The solid curves cross where the two common cells, joining a hexagonal film to a square substrate, have equal strain cost. Would the film's elastic energy change its preference at the same lattice constant? Two crossings are enough to estimate where it does.

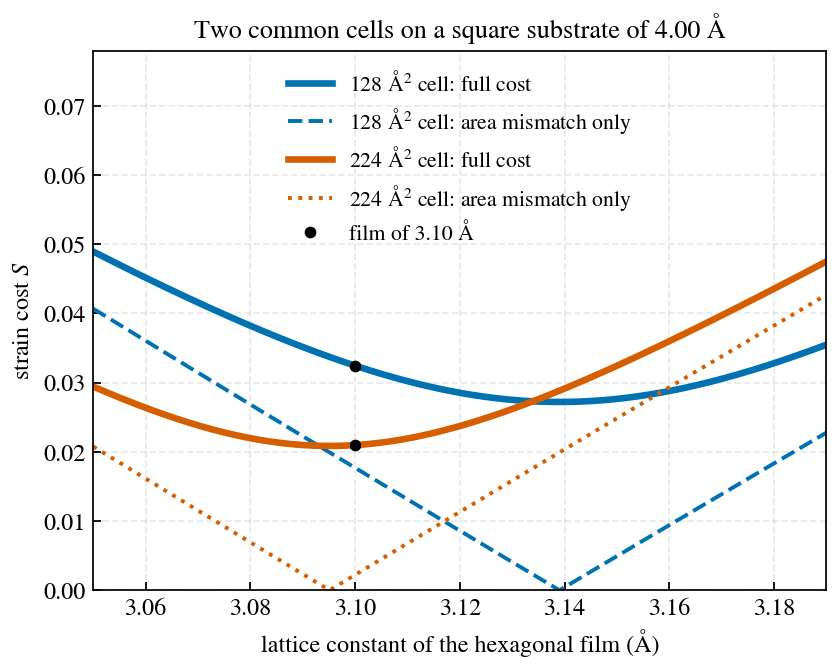

The cost is $S=\sqrt{\ln^2\lambda_1+\ln^2\lambda_2}$, with $\lambda_1,\lambda_2$ the principal stretches that fit the film to the rigid substrate. The broken lines show its area part, $P=|\ln(\lambda_1\lambda_2)|/\sqrt2$. For an isotropic film with plane Lamé constants $\Lambda$ and $\mu$, the quadratic elastic energy per area is

$$w=\Lambda P^2+\mu S^2 .$$

Ranking by $S$ therefore amounts to setting $\Lambda=0$.

**Readings**

- The solid curves cross at $a_S=3.134\pm0.002$ Å.
- The two broken lines cross each other at $a_P=3.117\pm0.002$ Å.

**From crossings to energy**

Split the cost as $S^2=P^2+Q^2$. The shape part $Q$ is the height of each solid minimum, where $P=0$. It doesn't change with the film constant $a$, because uniform scaling alters only the area mismatch. With 1 for blue and 2 for orange, equal energies require

$$P_2^2-P_1^2=\frac{\mu}{\Lambda+\mu}\,(Q_1^2-Q_2^2).$$

Each $P^2$ is quadratic in $\ln a$ with the same leading coefficient, so the left side is linear in $\ln a$. It vanishes at $a_P$ and reaches $Q_1^2-Q_2^2$ at $a_S$. Over this narrow interval, $\ln a$ is practically linear in $a$, and the energy crossover is

$$a_w\simeq a_P+\frac{\mu}{\Lambda+\mu}(a_S-a_P),\qquad \frac{\mu}{\Lambda+\mu}=\frac{1-\nu}{1+\nu}.$$

For an assumed Poisson ratio $\nu=1/3$, the factor is $1/2$:

$$a_w\simeq\frac{3.117+3.134}{2}\ \text{Å}=3.1255\ \text{Å}.$$

Independent reading errors give $\sqrt{0.002^2+0.002^2}/2\approx0.0014$ Å, so $a_w=3.126\pm0.001$ Å for this $\nu$.

**What the shift decides**

A film of 3.13 Å falls between the two criteria: $S$ favours the 224 Å$^2$ cell, but the elastic energy favours the 128 Å$^2$ cell. There the orange cell has the smaller total cost but the larger area mismatch, which $\Lambda$ penalizes further.

The black points at 3.10 Å lie to the left of both crossings. For that film, the larger cell has the lower elastic energy for every $\Lambda\ge0$, so its advantage doesn't depend on the assumed Poisson ratio. This ranks strain in model lattices only; bonding at the interface could still reverse the preference.